# Ninety-degree coupling from a coupling that changes sign in space

**Lecturer:** Take two ferromagnetic films, each of thickness $t$ and exchange stiffness $A$, on either side of a thin metal spacer. Film 1 fills $0<z<t$ and film 2 fills $-t<z<0$, with the spacer's own thickness left out of the coordinates. The magnetisations lie in the film plane at angles $\theta_1$ and $\theta_2$, and nothing depends on $y$. These are the conventions:

- The exchange energy per volume is $A|\nabla\theta_i|^2$.
- The coupling energy per area is $-J(x)\cos(\theta_1-\theta_2)$, so positive $J$ favours parallel films.
- The coupling is $J(x)=\bar J+\Delta J\,s(x)$ with $\Delta J>0$. Here $s=+1$ for $0<x<L$ and $s=-1$ for $L<x<2L$, repeated with period $2L$.
- Angle brackets $\langle\cdot\rangle$ mean an average over $x$.

Anisotropy, dipolar fields and applied fields are left out of the model.

**Student:** The average of $s$ is zero. Why isn't the average energy just $-\bar J\cos\Theta$, where $\Theta$ is the angle between the films?

**Lecturer:** It is, if both films are rigid. The first problem lets them bend.

## Problem 1: What drives the bending?

*Hold the $x$-averages of $\theta_1$ and $\theta_2$ at $\Theta/2$ and $-\Theta/2$ at every depth. Write the energy per area to first order in the coupling's dependence on the local deviations.*

**Lecturer:** Let $\theta_1=\Theta/2+\varphi_1$ and $\theta_2=-\Theta/2+\varphi_2$, with $\langle\varphi_i\rangle=0$ at each depth. With $\delta=\varphi_1-\varphi_2$ taken at the spacer and $|\delta|\ll1$,

$$-J\cos(\Theta+\delta)\simeq -J\cos\Theta+J\,\delta\sin\Theta .$$

On averaging, $\bar J\langle\delta\rangle$ vanishes, while $\Delta J\langle s\,\delta\rangle$ need not. The energy per area becomes

$$E=-\bar J\cos\Theta+F[\varphi_1]+F[-\varphi_2],$$

$$F[\varphi]=\Big\langle\int_0^t A|\nabla\varphi|^2\,dz\Big\rangle+\Delta J\sin\Theta\,\langle s\,\varphi(x,0)\rangle ,$$

where film 2 is reflected into $0<z<t$ before $F$ is applied. Both films therefore solve the same problem, with opposite rotations, and the minimum is $E=-\bar J\cos\Theta+2F_{\min}$.

**Student:** You dropped $\tfrac12J\delta^2\cos\Theta$. Your gradient term is also quadratic. Why keep one and not the other?

**Lecturer:** Because I take the coupling to be weak compared with the exchange cost of bending. That is a premise, and Problem 5 puts the solution back into the complete cosine to test it.

**Student:** And if the films are parallel on average?

**Lecturer:** Then $\sin\Theta=0$ and the driving term vanishes. The same holds for antiparallel films. Relaxation can lower the energy at intermediate angles, but not at these two in this order.

## Problem 2: How much energy does one ripple gain?

*Replace $s(x)$ by a single component $b\sin kx$. Find the minimum of $F$.*

**Lecturer:** Vary $\varphi$ and integrate by parts. Stationarity requires

$$\nabla^2\varphi=0,\qquad \partial_z\varphi\big|_{z=t}=0,\qquad A\,\partial_z\varphi\big|_{z=0}=\tfrac12\,\Delta J\sin\Theta\;b\sin kx .$$

The first two conditions are met by

$$\varphi=a\,\sin kx\,\frac{\cosh k(t-z)}{\cosh kt}.$$

Its $x$-average is zero at every depth, as required. Inserting it into $F$ gives

$$F=\tfrac12Ak\tanh(kt)\,a^2+\tfrac12\Delta J\,b\sin\Theta\;a .$$

This is a parabola in $a$ that opens upward. Its lowest point is

$$a=-\frac{\Delta J\,b\sin\Theta}{2Ak}\coth kt,\qquad
F_{\min}=-\frac{\Delta J^2b^2\sin^2\Theta}{8Ak}\coth kt .$$

**Student:** You minimised over one number. Could a different depth profile do better?

**Lecturer:** No. The gradient term is convex and the drive is linear, so a solution of the stationarity conditions is a minimum over all allowed profiles. This $a$ also satisfies the condition at $z=0$.

**Student:** The exchange energy is positive. Where does the gain come from?

**Lecturer:** From the linear term. At the minimum it equals minus twice the exchange cost, so the sum is negative.

## Problem 3: What does the terrace pattern add up to?

*Restore the square wave and find the angular dependence of the energy.*

**Lecturer:** The sine coefficients of $s$ are

$$b_n=\frac2L\int_0^L\sin\frac{n\pi x}{L}\,dx=\frac{2(1-\cos n\pi)}{n\pi},$$

which is $4/(n\pi)$ for odd $n$ and zero for even $n$. Different sine waves are orthogonal over a period, in the gradient term as well as in the drive. Their energies therefore add. With $k=n\pi/L$, each film contributes

$$F_{\min}=-\sin^2\Theta\,\frac{2L\,\Delta J^2}{\pi^3A}\sum_{n\ \rm odd}\frac{\coth(n\pi t/L)}{n^3}.$$

Two films double this:

$$E(\Theta)=-\bar J\cos\Theta-K\sin^2\Theta,\qquad
K=\frac{4L\,\Delta J^2}{\pi^3A}\sum_{n\ \rm odd}\frac{\coth(n\pi t/L)}{n^3}.$$

Since $-K\sin^2\Theta=-K+K\cos^2\Theta$, the angular part can be written as $-J_2\cos^2\Theta$, apart from a constant, with

$$\boxed{J_2=-\frac{4L\,\Delta J^2}{\pi^3A}\sum_{n\ \rm odd}\frac{\coth(n\pi t/L)}{n^3}}$$

This is Slonczewski's fluctuation mechanism of biquadratic coupling.

**Student:** Could another choice of $L$ or $t$ reverse the sign?

**Lecturer:** Every term in the sum is positive, and $\Delta J$ enters squared. So $J_2<0$ for all positive $L$, $t$ and $A$ within the premises, and the biquadratic part has its minimum at $\Theta=90^\circ$.

**Student:** The biquadratic part, yes. But you still have $\bar J$.

**Lecturer:** Then put $c=\cos\Theta$. The energy is $-\bar Jc+Kc^2$ plus a constant, a parabola opening upward. If $|\bar J|/K<2$, the minimum is at

$$\cos\Theta=\frac12\,\frac{\bar J}{K}.$$

If $|\bar J|/K\ge2$, the minimum over $-1\le c\le1$ sits at an end, and the films are collinear. The total energy selects $90^\circ$ when $\bar J=0$.

## Problem 4: What survives when the films are thin?

*For $t\ll L$, find $J_2$ in closed form and bound the error in the sum.*

**Student:** I would replace $\coth u$ by $1/u$. But $n$ runs to infinity, so $u=n\pi t/L$ eventually stops being small. Isn't that illegal?

**Lecturer:** It needs a bound that holds for every $n$. The partial-fraction expansion

$$\coth u=\frac1u+\sum_{m=1}^{\infty}\frac{2u}{u^2+\pi^2m^2}$$

supplies one. For $u>0$ each added term is positive and smaller than $2u/(\pi^2m^2)$. With $\sum 1/m^2=\pi^2/6$,

$$\frac1u<\coth u<\frac1u+\frac u3 .$$

Use this in every term, together with $\sum_{\rm odd}n^{-4}=\pi^4/96$ and $\sum_{\rm odd}n^{-2}=\pi^2/8$. The result is

$$K_0<K<K_0\Big(1+\frac{4t^2}{L^2}\Big),\qquad K_0=\frac{\Delta J^2L^2}{24At}.$$

Hence, for $t\ll L$,

$$\boxed{J_2\simeq-\frac{\Delta J^2L^2}{24At}}$$

**Student:** I'd trust that more without Fourier series.

**Lecturer:** Then let $\varphi$ be uniform through the depth from the start. The functional is

$$F=At\langle\varphi'^2\rangle+\Delta J\sin\Theta\,\langle s\varphi\rangle,$$

and its stationarity condition is $\varphi''=\Delta J\,s\sin\Theta/(2At)$. The drive is odd about each terrace edge, so $\varphi$ vanishes there. On $0<x<L$,

$$\varphi=-\frac{\Delta J\sin\Theta}{4At}\,x(L-x),$$

and the next terrace carries the same parabola with opposite sign. Slopes match at the edges. Integration gives $F_{\min}=-\Delta J^2L^2\sin^2\Theta/(48At)$, and two films reproduce $K_0$.

**Student:** So where does $L^2/t$ come from physically?

**Lecturer:** The torque per area is fixed by $\Delta J$, but the stiffness of a film against bending along $x$ is proportional to $At$. The curvature $\varphi''$ thus goes as $1/t$. Integrating it twice across a terrace gives a rotation proportional to $L^2/t$, and the energy gain is proportional to torque times rotation.

**Student:** Then let $t\to0$. The coupling becomes infinite, which is absurd.

**Lecturer:** That limit violates a premise. At $\Theta=90^\circ$ the largest relative rotation is

$$\delta_{\max}=2|\varphi|_{\max}=\frac{\Delta J\,L^2}{8At},\qquad\text{so}\qquad K_0=\tfrac13\,\Delta J\,\delta_{\max}.$$

We required $\delta_{\max}\ll1$, which means $t\gg\tfrac18\,\Delta J\,L^2/A$. Within that range, $K_0$ is much smaller than $\Delta J$.

## Problem 5: A model stack with a stepped spacer

*Apply the result to a model stack of two magnetic metal films with a stepped spacer. Find $J_2$, its scaling and the equilibrium angle.*

**Lecturer:** All parameters are assumed values for a model system:

| Quantity | Assumed value |
|---|---|
| $A$ | 10⁻¹¹ J/m |
| $t$ | 1 nm |
| $L$ | 20 nm |
| $\Delta J$ | 2 × 10⁻⁵ J/m² |
| $\bar J$ | 10⁻⁶ J/m² |

The ratio $t/L$ is 0.0500. The closed form gives $J_2=$ −6.67 × 10⁻⁷ J/m², and the complete sum gives $J_2=$ −6.73 × 10⁻⁷ J/m². The bound from Problem 4 allows the sum to exceed the closed form in magnitude by at most 1.0 percent.

The thin-film step of Problem 4, which replaces $\coth u$ by $1/u$ in every term, is tested here by plotting $|J_2|$ from the complete sum and from the closed form against $t$, with $L=$ 20 nm, $A=$ 10⁻¹¹ J/m and $\Delta J=$ 2 × 10⁻⁵ J/m² held fixed. The two curves run together for $t\ll L$. They separate as $t$ approaches $L$, where the sum levels off while the closed form keeps falling as $1/t$.

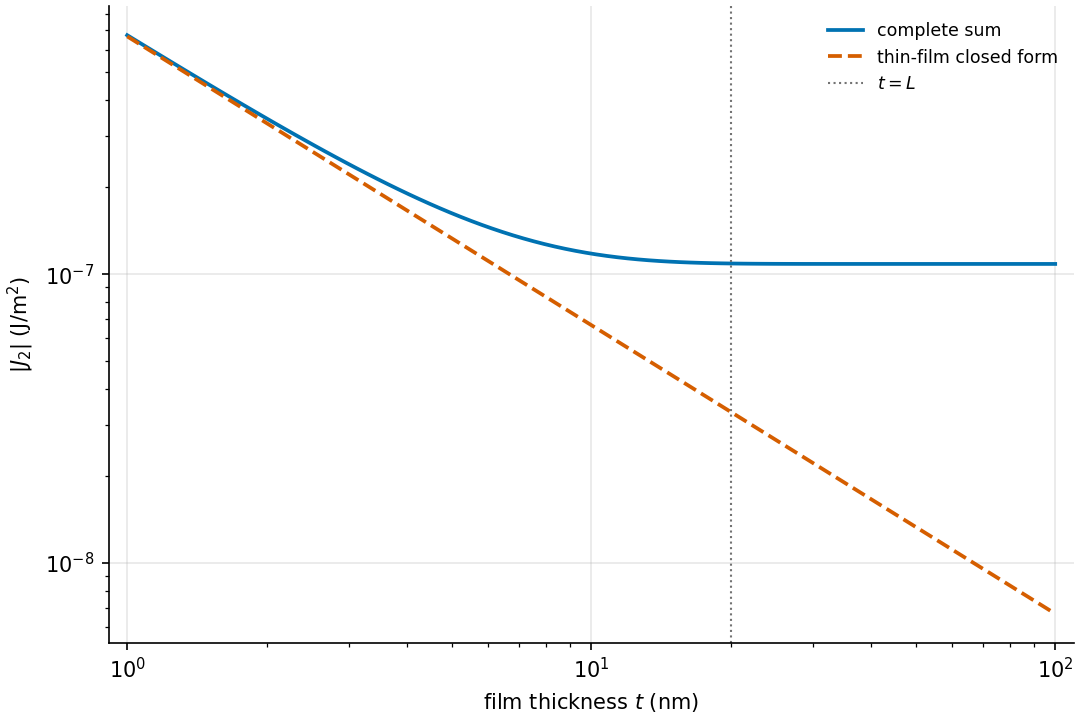

**Student:** Show me the scaling with the sum, not with the formula you fitted to it.

**Lecturer:** The closed form was derived from the sum, but the test is fair. Doubling $L$ at fixed $t$ multiplies the complete sum's $|J_2|$ by 3.97; the limiting law gives 4. Halving $t$ at fixed $L$ multiplies it by 1.99; the limiting law gives 2.

**Student:** And the films sit at right angles?

**Lecturer:** Not with this $\bar J$. Here the ratio $\bar J/K$ is 1.49, which is less than two, so the canted solution applies:

$$\cos\Theta=\frac12\,\frac{\bar J}{K}.$$

Its value is 0.743, and $\Theta$ is 42.0 degrees. Setting $\bar J=0$ in the same model would bring the angle to $90^\circ$.

**Student:** You still owe me the discarded $\delta^2$ term.

**Lecturer:** At this $\Theta$, the parabola of Problem 4 has a peak rotation of 1.92 degrees in each film, in opposite senses. I insert that profile into

$$2At\langle\varphi'^2\rangle-\langle J(x)\cos(\Theta+2\varphi)\rangle+\bar J\cos\Theta,$$

which keeps every order of the cosine. It is the energy change caused by the bending. Compared with $-K_0\sin^2\Theta$, its magnitude is smaller by 0.40 percent.

**Student:** So for this profile, the terms you dropped change the gain by less than one percent.

**Lecturer:** Yes. The torque alternates from terrace to terrace, the films bend in response, and the energy they gain is proportional to $\sin^2\Theta$. In the thin-film limit that gain gives $J_2=-\Delta J^2L^2/(24At)$.